# Moving an overlay measurement off its swing peak

An overlay target has a copper lower grating and an upper grating of the same pitch $P$. Its two pads carry programmed shifts $+d$ and $-d$ on top of the overlay $e$. The measurement is moved from a phase $\beta$ of 85° to one of 20° on the same target. What happens to the overlay error if the two pads differ slightly in phase?

The target is treated as a model with these premises:

- In each pad, both gratings are symmetric and symmetrically illuminated. The lower one contributes a real amplitude $a>0$ to each first order, and the upper one $b>0$.
- The products $ab$ are equal in the two pads.
- The signal is linear in the total shift.
- The pad phases are $\beta+D/2$ at bias $+d$ and $\beta-D/2$ at bias $-d$. Both lie between $0$ and $\pi$, and $D$ keeps its value when the measurement is moved.

The numbers use $d$ = 20 nm, $e$ = 3 nm and an assumed $D$ of 2°. In the formulas, angles are in radians.

## From phase to overlay error

Let $x$ be the shift of the upper grating relative to the lower one. The two first-order amplitudes are

$$E_{\pm1}=a+b\,e^{i(\beta\mp 2\pi x/P)}.$$

Subtracting their intensities gives the asymmetry

$$A=|E_{+1}|^2-|E_{-1}|^2=4ab\sin\beta\,\sin\frac{2\pi x}{P}.$$

To first order in $x$ this is $A=Kx$, with

$$K=\frac{8\pi ab}{P}\sin\beta .$$

A swing peak, where $K$ is largest as a function of $\beta$ at fixed $ab$, therefore lies at $\beta=\pi/2$.

Write the pad sensitivities as $K_\pm=\bar K(1\pm q)$. The sine addition formula gives

$$q=\frac{K_+-K_-}{K_++K_-}=\tan\frac D2\,\cot\beta\approx\frac D2\cot\beta ,$$

where the last form is first order in $D$.

The pad signals are $A_+=K_+(e+d)$ and $A_-=K_-(e-d)$. The two-bias estimate assumes equal sensitivities:

$$\hat e=d\,\frac{A_++A_-}{A_+-A_-}=d\,\frac{e+qd}{d+qe}.$$

Subtracting the true overlay leaves the error

$$\varepsilon=\hat e-e=\frac{q(d^2-e^2)}{d+qe}\approx\frac{D\cot\beta}{2}\,\frac{d^2-e^2}{d}.$$

Both pad sensitivities are positive, so $|q|<1$. For $|e|<d$ the denominator $d+qe$ is then positive, and $\varepsilon$ has the sign of $q$.

## Predict before calculating

**Change 1: move $\beta$ from 85° to 20°.** At both settings $\sin\beta$ rises with $\beta$. The pad with the larger phase, at bias $+d$, is the more sensitive one, so the error is positive before and after the move. It grows because the same phase difference now acts on a steeper part of the sine, while the mean sensitivity is smaller. To first order, the growth factor is the ratio of the two cotangents. It contains neither $D$, $d$ nor $e$.

The next three changes each start from $\beta$ = 20°, with everything else held fixed.

**Change 2: move to $\beta$ = 160°.** This is the mirror position on the other side of the peak. Since $\cot(\pi-\beta)=-\cot\beta$, $q$ changes sign and the error becomes negative. Its first-order size is unchanged. In the full formula its size increases slightly, because with $e>0$ the denominator changes from $d+|q|e$ to $d-|q|e$.

**Change 3: halve the bias $d$.** The imbalance $q$ stays the same, and the error remains positive because $e<d/2$. To first order, the ratio of new to old error is

$$\frac{\varepsilon_{d/2}}{\varepsilon_d}=\frac12-\frac{3e^2}{2(d^2-e^2)}.$$

The error therefore falls to less than half.

**Change 4: move to the peak, $\beta=\pi/2$.** The two pad phases lie symmetrically about the peak, so their sines are equal. Then $q=0$, and the error vanishes in the full formula as well as to first order.

## Calculate the response

| Condition | $q$ | First-order error (nm) | Full error (nm) |
|---|---:|---:|---:|
| Start, $\beta$ = 85° | 0.00153 | 0.0299 | 0.0298 |
| Change 1, $\beta$ = 20° | 0.0480 | 0.937 | 0.931 |
| Change 2, $\beta$ = 160° | −0.0480 | −0.937 | −0.944 |
| Change 3, $d$ = 10 nm | 0.0480 | 0.436 | 0.430 |
| Change 4, $\beta=\pi/2$ | 0 | 0 | 0 |

For change 1, the cotangent ratio predicts growth by a factor of 31.4; the full formula gives 31.2. The reported overlay moves from 3.030 nm to 3.931 nm, although the true overlay remains 3 nm. The response is thus a positive shift of 0.901 nm.

For change 3, the first-order ratio is 0.465, and the full ratio is 0.462. Both are below one half, as predicted.

The full error for a bias of 20 nm is compared with that for 10 nm as $\beta$ varies, with $e$ = 3 nm and $D$ = 2° held fixed. Both curves pass through zero at the swing peak and steepen away from it on either side. At every other phase shown, the smaller bias gives the smaller error in size.

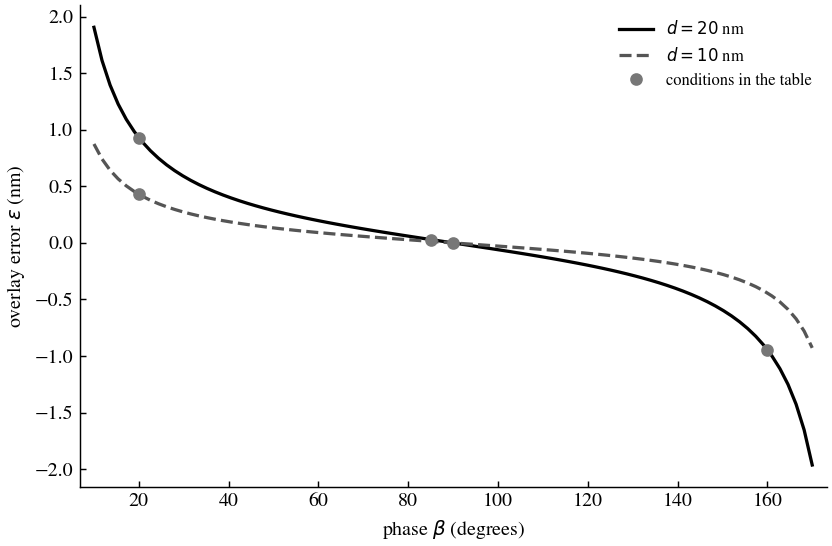

The signs follow the pad labels. If the pad at bias $-d$ had the larger phase, $D$ and $q$ would change sign. The move from 85° to 20° would then make a negative error more negative, while the peak would still give zero error.